# How small can the thickness noise from a fringe spectrum be, and how does it scale?

## Question

I record the reflectance of a 10 µm resist film at normal incidence between 400 and 700 nm, with 1000 samples evenly spaced in wavenumber. I fit a cosine with free offset, amplitude, phase and thickness. My model has an assumed constant index of 1.6, an assumed fringe amplitude of 0.05 and an assumed white noise of 0.001 per sample, both in units of reflectance.

What is the smallest standard deviation of the thickness that any unbiased fit could have? How does it depend on the band, the number of samples and the thickness, and where does that scaling change?

## Answer

For many well-sampled fringes and Gaussian noise, an unbiased estimate obeys, to leading order,

$$\operatorname{std}(\hat d)\ \ge\ \delta_0=\sqrt{\frac6N}\;\frac{s}{2\pi n a B}.\tag{1}$$

Here $N$ is the number of samples, $s$ the noise, $n$ the index, $a$ the amplitude (half the peak-to-peak swing) and $B$ the span in wavenumber $\sigma=1/\lambda$, with $\lambda$ the vacuum wavelength. For your model $\delta_0$ is 0.144 nm.

### Model and dimensional analysis

Divide the band, centred on $\sigma_0$, into $N$ equal cells and sample at their centres:

$$\sigma_k=\sigma_0+\tfrac12Bu_k,\qquad u_k=\frac{2k+1-N}{N},\qquad k=0,\dots,N-1.$$

The round trip through a film of thickness $d$ adds the phase $4\pi nd\sigma$. Take the signal to be

$$y_k=c+a\cos(\varphi+zu_k)+\epsilon_k,\qquad z=2\pi ndB=\pi M,\tag{2}$$

where $M=2ndB$ counts the fringes in the band and $\varphi$ is the phase at its centre. The errors $\epsilon_k$ are independent and Gaussian with zero mean and standard deviation $s$. The index is known, and $c$, $a$, $\varphi$, $d$ are unknown constants.

The free phase absorbs $\sigma_0$, and the offset shifts all samples alike. The thickness enters through $z$, so its natural unit is $1/(nB)$, and the unit of the signal cancels in $s/a$. The bound therefore has the form

$$\delta=\frac{1}{nB}\,f\!\left(\frac sa,N,M,\varphi\right).$$

### The bound for any number of fringes

For this noise the Fisher matrix is $J_{pq}=s^{-2}\sum_k\partial_p\bar y_k\,\partial_q\bar y_k$, where $\bar y_k$ is the mean signal. If $J$ is invertible, the Cramér–Rao inequality gives $\operatorname{var}(\hat d)\ge\delta^2=(J^{-1})_{dd}$ for an estimate that is unbiased around the true parameters. By block inversion, $s^2/\delta^2$ is the squared length of the part of $\partial_d\bar y$ orthogonal to the other three derivatives.

Those three span the functions $1$, $\cos zu$ and $\sin zu$, while

$$\partial_d\bar y=-2\pi nBa\,(\cos\varphi\;u\sin zu+\sin\varphi\;u\cos zu).$$

Even and odd functions are orthogonal on the symmetric grid. Let $Q_e$ be the mean square of $u\sin zu$ after projecting out $1$ and $\cos zu$, and $Q_o$ that of $u\cos zu$ after projecting out $\sin zu$. Then

$$\delta=\delta_0\,G,\qquad G=\left[6\left(Q_e\cos^2\varphi+Q_o\sin^2\varphi\right)\right]^{-1/2}.\tag{3}$$

The sample averages needed are

$$m=\langle u^2\rangle=\frac{1-N^{-2}}3,\qquad K(w)=\langle\cos wu\rangle=\frac{\sin w}{N\sin(w/N)},$$

together with $\langle u\sin wu\rangle=-K'(w)$ and $\langle u^2\cos wu\rangle=-K''(w)$. The projections give

$$Q_o=\frac{m-K''(2z)}2-\frac{K'(2z)^2}{2[1-K(2z)]},$$

$$Q_e=\frac{m+K''(2z)}2-K'(z)^2-\frac{\left[K(z)K'(z)-\tfrac12K'(2z)\right]^2}{\tfrac12[1+K(2z)]-K(z)^2}.\tag{4}$$

### Many fringes, and the sampling limit

Replacing $M$ by $N-M$ and $\varphi$ by $\pi(N-1)-\varphi$ leaves every sample unchanged. To exclude this alias, restrict $M$ to $0<M<N/2$, that is, $d<N/(4nB)$. Define

$$D=N\sin(2\pi M/N).$$

For $D\gg1$ we have $K''(2z)=-\sin(2z)/D+O(D^{-2})$. Since $N\sin(z/N)\ge D/2$, the values of $K$ and $K'$ in (4) are $O(1/D)$, and the subtracted terms are $O(D^{-2})$. So is the $N^{-2}$ in $m$, because $D\le N$. Hence $Q_{e,o}=\tfrac16\mp\sin(2z)/(2D)+O(D^{-2})$ and

$$G=1+\frac{3\cos2\varphi\,\sin2\pi M}{2D}+O(D^{-2}).\tag{5}$$

This proves (1) and identifies its condition as $D\gg1$. For $M\ll N$, $D\approx2\pi M$, so the correction decays as $1/M$. Near the sampling limit, $D\approx2\pi(N/2-M)$, so the expansion parameter $1/D$ returns to order one as $M$ comes within about a fringe of $N/2$.

Where (1) holds, the bound is independent of thickness, and the relative noise $\delta_0/d=\sqrt{6/N}\,s/(\pi aM)$ falls as $1/M$.

### Less than one fringe

Let $N\to\infty$ in the averages and take $z\ll1$. In Legendre polynomials $P_l(u)$ and spherical Bessel functions $j_l(z)$,

$$\sin zu=3j_1P_1-7j_3P_3+\dots,\qquad\cos zu=j_0-5j_2P_2+9j_4P_4-\dots$$

Now $u\cos zu=\partial_z\sin zu$. Subtracting $(j_1'/j_1)\sin zu$ removes its $P_1$ term and leaves $-7j_1(j_3/j_1)'P_3$ as the leading term. The $P_5$ term and the remaining overlap with $\sin zu$ are smaller by $z^2$, so they change the mean square at relative order $z^4$. The even part works the same way with $j_2$ and $j_4$, once the constant is projected out.

With $\langle P_l^2\rangle=1/(2l+1)$ and $j_l=\dfrac{z^l}{(2l+1)!!}\left[1-\dfrac{z^2}{4l+6}+\dots\right]$,

$$Q_o\simeq7j_1^2\left[(j_3/j_1)'\right]^2=\frac{4z^4}{1575}\left(1-\frac{z^2}{45}+\dots\right),$$

$$Q_e\simeq9j_2^2\left[(j_4/j_2)'\right]^2=\frac{4z^6}{99225}\left(1-\frac{3z^2}{77}+\dots\right).$$

The odd part dominates (3) for $|\tan\varphi|\gg z/\sqrt{63}$, where

$$G=\frac{\sqrt{525/8}}{z^2|\sin\varphi|}\left[1+z^2\left(\frac1{90}-\frac{\cot^2\varphi}{126}\right)+\dots\right].\tag{6}$$

At fixed $\varphi$, $N$ and $s/a$, the bound then scales as $n^{-3}B^{-3}d^{-2}$. With a fringe extremum at the band centre, $\sin\varphi=0$, the even part takes over:

$$G=\frac{\sqrt{33075/8}}{z^3}\left(1+\frac{3z^2}{154}+\dots\right),\tag{7}$$

and the scaling is $n^{-4}B^{-4}d^{-3}$.

Define the crossover as the point where the leading term meets the plateau $G=1$. It lies at $M$ = 0.9060 for (6) with $|\sin\varphi|=1$, and at $M$ = 1.275 for (7). The plateau thus begins a little below one fringe in the first case and a little above it in the second.

The bound falls steeply up to about one fringe, as $M^{-2}$ for $\varphi=\pi/2$ and as $M^{-3}$ for $\varphi=0$, and then settles onto $G=1$ with a decaying ripple. The figure shows $G$ from (3) and (4) for these two phases at $N$ = 1000, together with the leading terms of (6) and (7), each joined to the plateau at its crossover. Your film, at $M$ = 34.3, lies far out on the plateau, where the phase hardly matters.

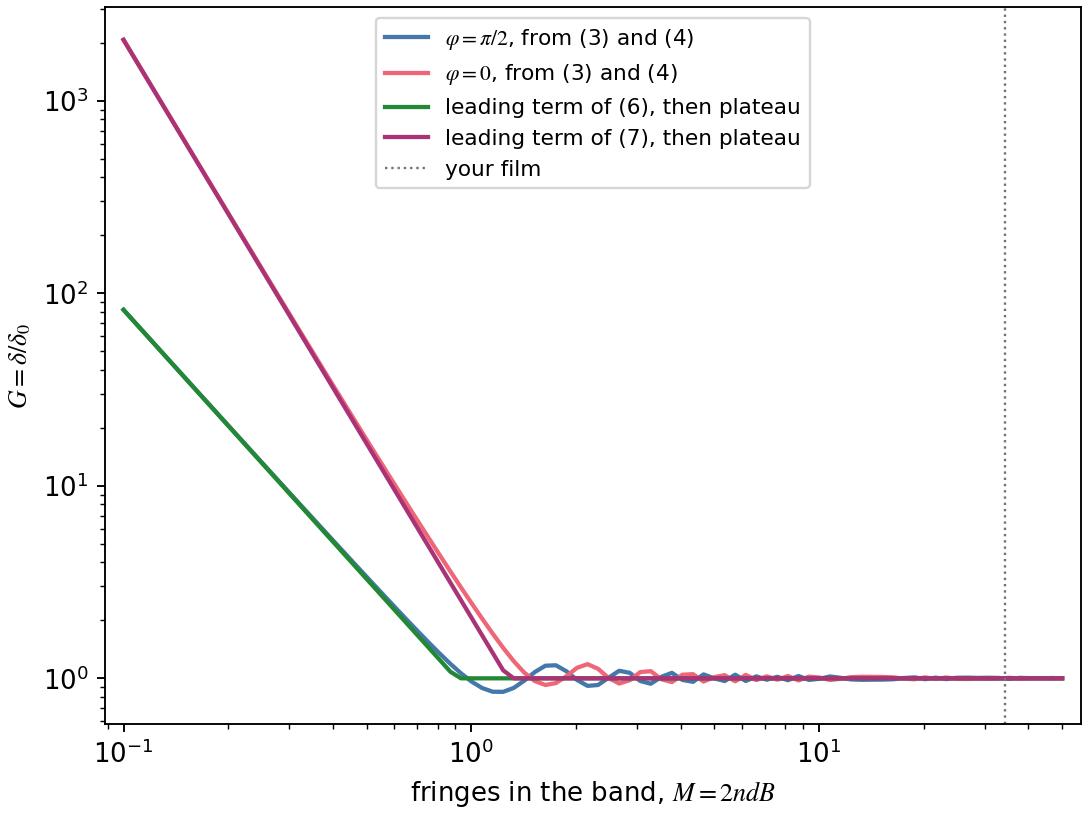

### The other parameters

**Noise.** $G$ contains neither $s$ nor $a$, so the bound is linear in $s/a$ at small and large noise, with no correction term. The value $\delta_0$ reaches $1/(2nB)$, the thickness change that adds one fringe to the band, at $s/a=\pi\sqrt{N/6}$.

**Samples and span.** At fixed $s$ and $B$, $\delta_0\propto N^{-1/2}$. If a fixed measuring time is shared among the samples so that $s^2\propto N$, then $\delta_0$ is independent of $N$. Widening the band at fixed sample spacing and fixed $s$ makes $N\propto B$ and $\delta_0\propto B^{-3/2}$.

**Band position.** With a free phase, $\sigma_0$ does not enter $\delta_0$. Suppose instead that the phase is $4\pi nd\sigma$ plus a known constant. For $D\gg1$ the information on $d$ is then proportional to $\langle\sigma^2\rangle\simeq\sigma_0^2+B^2/12$ in place of $B^2/12$, and to leading order

$$\delta_{\rm known}=\frac{\delta_0}{\sqrt{1+12\sigma_0^2/B^2}}.\tag{8}$$

For $B\ll\sigma_0$ this becomes $\delta_0\,\dfrac{B}{\sqrt{12}\,\sigma_0}\left(1-\dfrac{B^2}{24\sigma_0^2}+\dots\right)$. The two terms under the root would cross at $B=\sqrt{12}\,\sigma_0$, but a band of positive wavenumbers has $B<2\sigma_0$. Knowing the phase thus lowers the leading-order bound by more than a factor of two.

**Index.** If the true index is $n+\Delta n$ and the fit uses $n$, it estimates $d(1+\Delta n/n)$. This bias equals $\delta_0$ at $|\Delta n|=n\delta_0/d$.

### Numbers for your model film

Your band has $B$ = 1.07 µm⁻¹ and $\sigma_0$ = 1.96 µm⁻¹, giving $D$ = 214. The first correction in (5) is at most 0.70 % for any phase. The table narrows the band at fixed $d$, $N$, $a$ and $s$, with an assumed centre phase of 1 rad.

| Span | $M$ | $\delta_0$ (nm) | $G$ from (3), (4) | $G$ from expansion | $\delta$ (nm) |
|---|---|---|---|---|---|
| $B$ | 34.3 | 0.144 | 0.9972 | 0.9972, by (5) | 0.143 |
| $B/10$ | 3.43 | 1.44 | 0.993 | 0.987, by (5) | 1.43 |
| $B/100$ | 0.343 | 14.4 | 8.37 | 8.37, by (6) | 120 |

The crossovers for this model are:

- **Few fringes** (with $|\sin\varphi|=1$): a span of 283 cm⁻¹ at your thickness, or a thickness of 264 nm with your full band.
- **Sampling:** a thickness of 146 µm with your samples. Your film needs $N$ above 68.6.
- **Index:** the bias equals $\delta_0$ at $|\Delta n|$ = 2.3 × 10⁻⁵.

With the full band, the model's thickness noise is at least 0.143 nm when the phase is free. For a known phase, (8) gives a bound of 0.022 nm.